# Appendix. Cubic crystal-field levels for $J=5/2$ and $J=7/2$ in the Lea–Leask–Wolf parametrisation

## 1. Premises and conventions

The derivation rests on three premises, which also fix its range of validity.

1. The ion has the configuration $4f^n$, with one radial function common to all $f$ orbitals, and is in a Russell–Saunders multiplet with quantum numbers $L$, $S$, $J$. All perturbations are projected onto the $2J+1$ states $|m\rangle$ of this multiplet; mixing with other multiplets is left out.
2. The crystal field is a sum of one-electron potentials, $\sum_i v(\mathbf r_i)$, of point symmetry $O_h$. The Cartesian coordinates $\xi,\eta,\zeta$ lie along the fourfold axes, and $\zeta$ is the quantisation axis, to which $J_z$ refers.
3. A magnetic flux density $\mathbf B$ adds $g_J\mu_B\,\mathbf B\cdot\mathbf J$, which is treated to first order within each crystal-field level. With the spin $g$ factor set to 2, the Landé factor is

$$g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} .\tag{1}$$

Angular momenta are in units of $\hbar$, and $X=J(J+1)$. The phases are those of Condon and Shortley:

$$J_\pm|m\rangle=\sqrt{(J\mp m)(J\pm m+1)}\;|m\pm1\rangle .\tag{2}$$

Energies are measured from the centre of gravity of the multiplet.

## 2. The two cubic invariants

Expand $v$ in spherical harmonics of rank $k$. Between two $f$ orbitals, parity requires even $k$ and the triangle rule requires $k\le6$. The term $k=0$ shifts all states equally and is absorbed in the zero of energy, which leaves $k=2,4,6$.

A rotation through $\theta$ has, for angular momentum $k$, the character

$$\chi_k(\theta)=\frac{\sin[(k+\tfrac12)\theta]}{\sin(\theta/2)} .\tag{3}$$

The 24 rotations of the cube are the identity, eight rotations through $2\pi/3$, nine through $\pi$ and six through $\pi/2$. By character orthogonality, the number of invariants of rank $k$ is

$$N_k=\tfrac1{24}\left[2k+1+8\chi_k(2\pi/3)+9\chi_k(\pi)+6\chi_k(\pi/2)\right].$$

The three characters are $(-1,1,-1)$ for $k=2$, $(0,1,1)$ for $k=4$ and $(1,1,-1)$ for $k=6$. Hence $N_2=0$ and $N_4=N_6=1$: the field has one invariant of rank 4 and one of rank 6.

The fourfold axis $\zeta$ restricts the azimuthal index to $0$ and $\pm4$, and the mirror $\eta\to-\eta$ selects the cosine combination. With $r^2=\xi^2+\eta^2+\zeta^2$, the corresponding harmonic polynomials are

$$p_4^0=35\zeta^4-30r^2\zeta^2+3r^4,\qquad p_4^4=\operatorname{Re}(\xi+i\eta)^4,$$

$$p_6^0=231\zeta^6-315r^2\zeta^4+105r^4\zeta^2-5r^6,\qquad p_6^4=(11\zeta^2-r^2)\,p_4^4 .$$

Each invariant has the form $p_k^0+c_kp_k^4$ and must take equal values at the equivalent points $(0,0,1)$ and $(1,0,0)$. This gives $8=3+c_4$ and $16=-5-c_6$, so that $c_4=5$ and $c_6=-21$.

## 3. Operator equivalents

Summed over the electrons, the harmonics of rank $k$ form an irreducible tensor of rank $k$ with respect to $\mathbf J$. By the Wigner–Eckart theorem, its matrix within the multiplet is proportional to that of any other such tensor, with one constant for all components. A tensor of this kind results when each product of coordinates in $p_k^q$ is replaced by the fully symmetrised product of the components of $\mathbf J$. These are the Stevens operators:

$$O_4^0=35J_z^4-(30X-25)J_z^2+3X^2-6X,$$

$$O_4^4=\tfrac12\left(J_+^4+J_-^4\right),$$

$$O_6^0=231J_z^6-(315X-735)J_z^4+(105X^2-525X+294)J_z^2-5X^3+40X^2-60X,$$

$$O_6^4=\tfrac14\left\{11J_z^2-X-38,\;J_+^4+J_-^4\right\},\tag{4}$$

where the braces denote the anticommutator. The crystal-field Hamiltonian is therefore

$$\mathcal H=B_4O_4+B_6O_6,\qquad O_4=O_4^0+5O_4^4,\qquad O_6=O_6^0-21O_6^4 .\tag{5}$$

The real coefficients $B_4$ and $B_6$ contain the radial integrals and the reduced matrix elements, and through them all dependence on $n$, $L$ and $S$. The triangle rule makes a tensor of rank $k$ vanish within the multiplet when $k>2J$. In particular, $O_6=0$ for $J=5/2$.

## 4. The parameters $W$ and $x$

Choose positive numbers $F_4$ and $F_6$ that remove common factors from the matrices of $O_4$ and $O_6$. Here $F_4=60$ for both values of $J$, and $F_6$ = 1260 for $J=7/2$. The Lea–Leask–Wolf parameters are defined by

$$B_4F_4=Wx,\qquad B_6F_6=Wy,\qquad y=1-|x|,\qquad -1\le x\le1 .\tag{6}$$

Because $y\ge0$ and $|x|+y=1$, these relations are inverted for $B_6\ne0$ by

$$W=\operatorname{sgn}(B_6)\left(F_4|B_4|+F_6|B_6|\right),\qquad x=\frac{F_4B_4}{W}.$$

When the sixth-rank term is absent, $(W,1)$ and $(-W,-1)$ describe the same field, and we choose $x=1$, $W=F_4B_4$. Every nonzero cubic field is thus represented, and Eq. (5) becomes

$$\mathcal H=W\left[x\,\frac{O_4}{F_4}+(1-|x|)\,\frac{O_6}{F_6}\right].\tag{7}$$

For a given $J$, the bracket is a numerical matrix with the single parameter $x$. Multiplication by $W\neq0$ leaves its eigenvectors unchanged and multiplies its eigenvalues by $W$. The eigenvectors and the ratios $E/W$ therefore depend on $x$ only. The magnitude of $W$ sets the energy scale, and a change of its sign inverts the order of the levels.

## 5. Block structure and symmetry labels

The operators $O_k^0$ are diagonal and even in $m$, while the $O_k^4$ change $m$ by $\pm4$. Applying Eq. (2) four times gives

$$t_m\equiv\langle m+4|O_4^4|m\rangle=\frac12\sqrt{\frac{(J-m)!\,(J+m+4)!}{(J+m)!\,(J-m-4)!}},$$

$$\langle m+4|O_6^4|m\rangle=t_m\left\{\tfrac{11}{2}\left[m^2+(m+4)^2\right]-X-38\right\}.\tag{8}$$

The Hamiltonian thus separates into four blocks, one for each class of $m$ modulo 4. For $J\le7/2$ no block is larger than $2\times2$. The elements (8) are unchanged by $m\to-m-4$, so the reversal $|m\rangle\to|-m\rangle$ leaves the whole matrix unchanged. For half-integer $J$ this reversal pairs distinct blocks, whose eigenvectors are Kramers partners, and it suffices to solve one block of each pair.

States of half-integer $J$ belong to the three spinor representations of the cubic double group, with these characters:

| Representation | Dimension | Rotation through $\pi/2$ | Rotation through $2\pi/3$ |
|---|---|---|---|
| $\Gamma_6$ | 2 | $\sqrt2$ | $1$ |
| $\Gamma_7$ | 2 | $-\sqrt2$ | $1$ |
| $\Gamma_8$ | 4 | $0$ | $-1$ |

Their multiplicities $n_6,n_7,n_8$ in the multiplet obey

$$2n_6+2n_7+4n_8=2J+1,\quad \sqrt2\,(n_6-n_7)=\chi_J(\pi/2),\quad n_6+n_7-n_8=\chi_J(2\pi/3).$$

By Eq. (3), the right-hand sides are $(6,-\sqrt2,0)$ for $J=5/2$ and $(8,0,1)$ for $J=7/2$. The solutions are

$$J=\tfrac52:\ \Gamma_7\oplus\Gamma_8,\qquad J=\tfrac72:\ \Gamma_6\oplus\Gamma_7\oplus\Gamma_8 .$$

No representation occurs twice. By Schur's lemma, $O_4$ and $O_6$ are then each a multiple of the identity on every one of these subspaces. For these two values of $J$, the eigenvectors can consequently be chosen independent even of $x$, and the energies are linear in $x$ and $y$.

To label a doublet, note that the rotation $\exp(-i\pi J_z/2)$ multiplies all states of one class by the same phase $e^{-i\pi m/2}$. A doublet drawn from the classes $\pm m$ has the character $2\cos(\pi m/2)$. It is $\Gamma_6$ if it contains $m=\pm1/2$, and $\Gamma_7$ if it contains $m=\pm3/2$.

## 6. Levels for $J=5/2$

With $X=35/4$, Eq. (4) gives $O_4^0/60=1,-3,2$ for $|m|=5/2,3/2,1/2$, and Eq. (8) gives $t_{-3/2}=12\sqrt5$. The states $|\pm\tfrac12\rangle$ are uncoupled and have the energy $120B_4$. In the basis $(|\tfrac52\rangle,|-\tfrac32\rangle)$,

$$\frac{O_4}{60}=\begin{pmatrix}1&\sqrt5\\ \sqrt5&-3\end{pmatrix}.$$

The characteristic equation $\lambda^2+2\lambda-8=0$ has the roots $2$ and $-4$, with eigenvectors proportional to $(\sqrt5,1)$ and $(1,-\sqrt5)$. The root $2$ and its Kramers partner join $|\pm\tfrac12\rangle$ to form the quartet. The root $-4$ gives a doublet containing $m=\pm3/2$, which is $\Gamma_7$. Hence

$$\boxed{E(\Gamma_7)=-240B_4=-4W,\qquad E(\Gamma_8)=120B_4=2W}\tag{9}$$

with $x=1$ and $W=60B_4$. The normalised states are

$$|\Gamma_7,\pm\rangle=\sqrt{\tfrac16}\,|\pm\tfrac52\rangle-\sqrt{\tfrac56}\,|\mp\tfrac32\rangle,$$

$$|\Gamma_8,a\pm\rangle=\sqrt{\tfrac56}\,|\pm\tfrac52\rangle+\sqrt{\tfrac16}\,|\mp\tfrac32\rangle,\qquad |\Gamma_8,b\pm\rangle=|\pm\tfrac12\rangle .\tag{10}$$

The gap is $360|B_4|$. The doublet lies lowest for $B_4>0$, and the quartet for $B_4<0$.

## 7. Levels for $J=7/2$

With $X=63/4$, the diagonal elements are:

| $m$ | $\pm7/2$ | $\pm5/2$ | $\pm3/2$ | $\pm1/2$ |
|---|---|---|---|---|
| $O_4^0/60$ | $7$ | $-13$ | $-3$ | $9$ |
| $O_6^0/F_6$ | $1$ | $-5$ | $9$ | $-5$ |

Equation (8) gives $t_{-1/2}=12\sqrt{35}$ and $t_{-3/2}=60\sqrt3$, and the factor in braces equals $15$ and $-7$, respectively. In the basis $(|\tfrac72\rangle,|-\tfrac12\rangle)$, Eq. (7) therefore reads

$$\frac{\mathcal H}{W}=x\begin{pmatrix}7&\sqrt{35}\\ \sqrt{35}&9\end{pmatrix}+y\begin{pmatrix}1&-3\sqrt{35}\\ -3\sqrt{35}&-5\end{pmatrix}.$$

The first matrix multiplies the vector $(\sqrt5,\sqrt7)$ by $14$, and the second multiplies it by $-20$. One eigenvalue is thus $14x-20y$. The trace is $16x-4y$, so the orthogonal vector $(\sqrt7,-\sqrt5)$ has the eigenvalue $2x+16y$.

In the basis $(|\tfrac52\rangle,|-\tfrac32\rangle)$,

$$\frac{\mathcal H}{W}=x\begin{pmatrix}-13&5\sqrt3\\ 5\sqrt3&-3\end{pmatrix}+y\begin{pmatrix}-5&7\sqrt3\\ 7\sqrt3&9\end{pmatrix}.$$

The two matrices multiply $(\sqrt3,-1)$ by $-18$ and $-12$, which gives the eigenvalue $-18x-12y$. The trace is $-16x+4y$, so the orthogonal vector $(1,\sqrt3)$ again has the eigenvalue $2x+16y$.

The eigenvalue common to both blocks is fourfold once the Kramers partners are counted, and belongs to $\Gamma_8$. The rule of Section 5 labels the two doublets:

$$\boxed{\frac{E(\Gamma_6)}{W}=14x-20y,\qquad \frac{E(\Gamma_7)}{W}=-18x-12y,\qquad \frac{E(\Gamma_8)}{W}=2x+16y}\tag{11}$$

Weighted with the degeneracies 2, 2 and 4, these energies sum to zero. The normalised states are

$$|\Gamma_6,\pm\rangle=\sqrt{\tfrac5{12}}\,|\pm\tfrac72\rangle+\sqrt{\tfrac7{12}}\,|\mp\tfrac12\rangle,\qquad |\Gamma_7,\pm\rangle=\tfrac{\sqrt3}{2}\,|\pm\tfrac52\rangle-\tfrac12\,|\mp\tfrac32\rangle,$$

$$|\Gamma_8,a\pm\rangle=\sqrt{\tfrac7{12}}\,|\pm\tfrac72\rangle-\sqrt{\tfrac5{12}}\,|\mp\tfrac12\rangle,\qquad |\Gamma_8,b\pm\rangle=\tfrac12\,|\pm\tfrac52\rangle+\tfrac{\sqrt3}{2}\,|\mp\tfrac32\rangle .\tag{12}$$

Equating the energies in pairs, with $y=1-|x|$, locates the level crossings:

- $\Gamma_6$ meets $\Gamma_7$ where $y=4x$, that is, at $x=1/5$.
- $\Gamma_6$ meets $\Gamma_8$ where $x=3y$, that is, at $x=3/4$.
- $\Gamma_7$ meets $\Gamma_8$ where $5x=-7y$, that is, at $x=-7/12$.

At $x=0$ the ratios $E/W$ rise in the order $\Gamma_6,\Gamma_7,\Gamma_8$, and each crossing exchanges one pair. For $W>0$ the ground level is therefore $\Gamma_6$ when $x<1/5$ and $\Gamma_7$ when $x>1/5$. For $W<0$ it is $\Gamma_7$ when $x<-7/12$, $\Gamma_8$ when $-7/12<x<3/4$, and $\Gamma_6$ when $x>3/4$.

Each level follows two straight segments that meet in a kink at $x=0$, where the field is purely of rank 6. The figure shows the ratios $E/W$ of Eq. (11) for $J=7/2$ and $y=1-|x|$, with the three crossings at $x=-7/12$, $1/5$ and $3/4$. The ground level is the lowest curve for $W>0$ and the highest for $W<0$, so the quartet $\Gamma_8$ can be the ground level only for negative $W$.

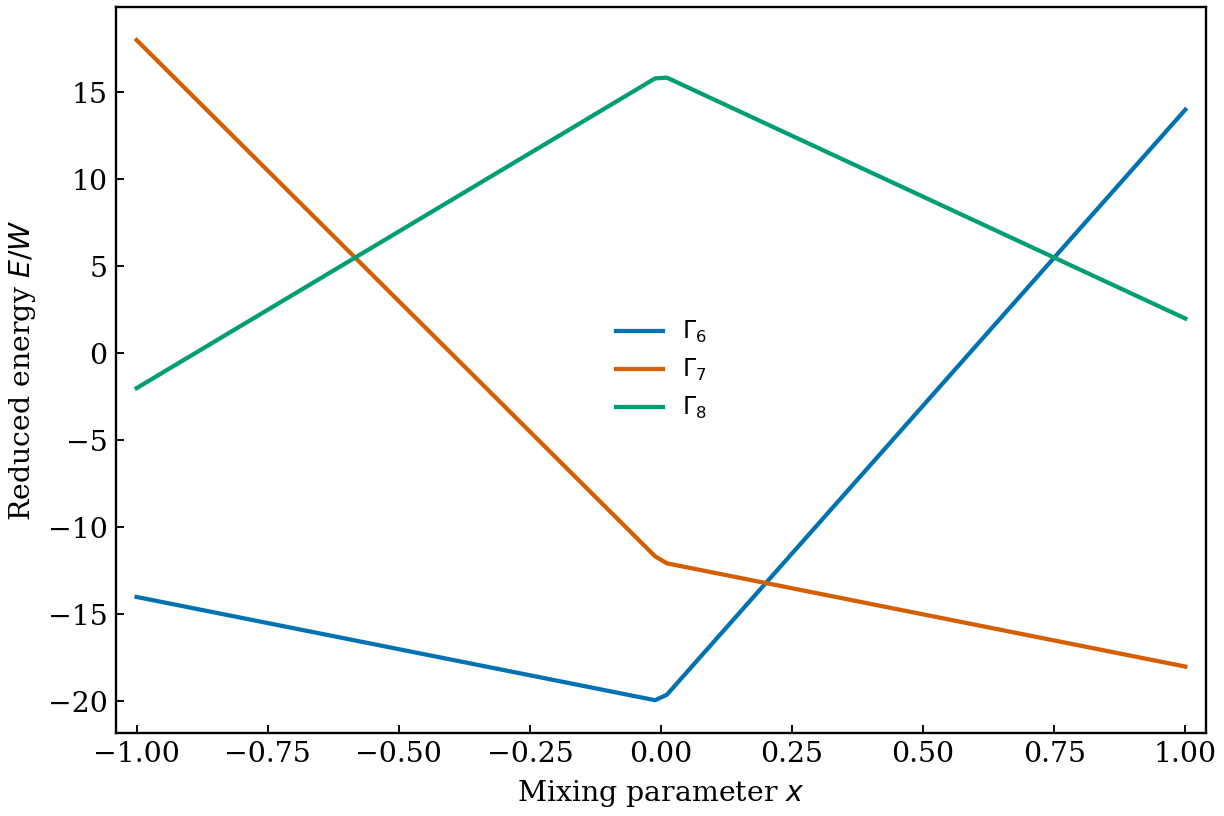

## 8. The $g$ factors

Consider a doublet that is not degenerate with another level. Time reversal maps the doublet onto itself and reverses $\mathbf J$, so the projected Zeeman operator is a traceless Hermitian $2\times2$ matrix, linear in $\mathbf B$. The square of its splitting is then a quadratic form in $\mathbf B$. This form has cubic symmetry, and since $N_2=0$ it is proportional to $|\mathbf B|^2$. The first-order splitting is thus isotropic and can be written $|g|\mu_B|\mathbf B|$.

Take the field along $\zeta$. The operator $J_z$ does not connect different classes of $m$, so it is diagonal within each level in the states (10) and (12). Its values on two Kramers partners are opposite, whence

$$|g|=2g_J\,\bigl|\langle\Gamma,+|J_z|\Gamma,+\rangle\bigr| .$$

Weighting each $m$ with its squared amplitude gives

$$J=\tfrac52,\ \Gamma_7:\qquad \langle J_z\rangle=\tfrac16\cdot\tfrac52-\tfrac56\cdot\tfrac32=-\tfrac56,\qquad |g_7|=\tfrac53\,g_J,$$

$$J=\tfrac72,\ \Gamma_6:\qquad \langle J_z\rangle=\tfrac5{12}\cdot\tfrac72-\tfrac7{12}\cdot\tfrac12=\tfrac76,\qquad |g_6|=\tfrac73\,g_J,$$

$$J=\tfrac72,\ \Gamma_7:\qquad \langle J_z\rangle=\tfrac34\cdot\tfrac52-\tfrac14\cdot\tfrac32=\tfrac32,\qquad |g_7|=3g_J .\tag{13}$$

These factors are independent of $W$ and $x$, because the states are. For the $J=5/2$ quartet, the same weighting gives $\langle J_z\rangle=\pm11/6$ for the pair $a$ and $\pm1/2$ for the pair $b$. A field $B$ along a fourfold axis splits these pairs by $\tfrac{11}{3}g_J\mu_BB$ and $g_J\mu_BB$, respectively.

## 9. Numerical illustration: a model cerium hexaboride site

Model a cerium site of CeB$_6$ as a single $4f^1$ ion with $L=3$, $S=1/2$ and $J=5/2$ in a field of $O_h$ symmetry, uncoupled from other ions. Assume a $\Gamma_8$ ground level and a gap $\Delta=E(\Gamma_7)-E(\Gamma_8)$ with $\Delta/k_B$ = 540 K. These are assumptions of the model, and the numbers below are the model's.

Equation (9) gives $B_4=-\Delta/360$ and, with $x=1$, $W=-\Delta/6$. Since $O_6$ vanishes in this multiplet, the gap fixes the whole Hamiltonian:

| Quantity | Divided by $k_B$ (K) | Energy (meV) |
|---|---|---|
| $B_4$ | −1.50 | −0.129 |
| $W$ | −90 | −7.76 |
| $E(\Gamma_8)$ | −180 | −15.5 |
| $E(\Gamma_7)$ | 360 | 31.0 |
| $\Delta$ | 540 | 46.5 |

In thermal equilibrium at temperature $T$ and zero magnetic field, the Boltzmann population of the excited doublet is

$$P_7=\frac{2e^{-\Delta/k_BT}}{4+2e^{-\Delta/k_BT}},$$

which is 7.63 % at $T$ = 300 K.

Equation (1) gives $g_J=6/7$, so the doublet has $|g_7|=10/7$, or 1.43. For $B$ = 1 T along a fourfold axis, the expansion parameter of the Zeeman treatment is $g_J\mu_BB/\Delta$ = 0.00107. To first order in it, the excited doublet splits by 0.0827 meV, and the pairs $a$ and $b$ of the ground quartet split by 0.182 meV and 0.0496 meV.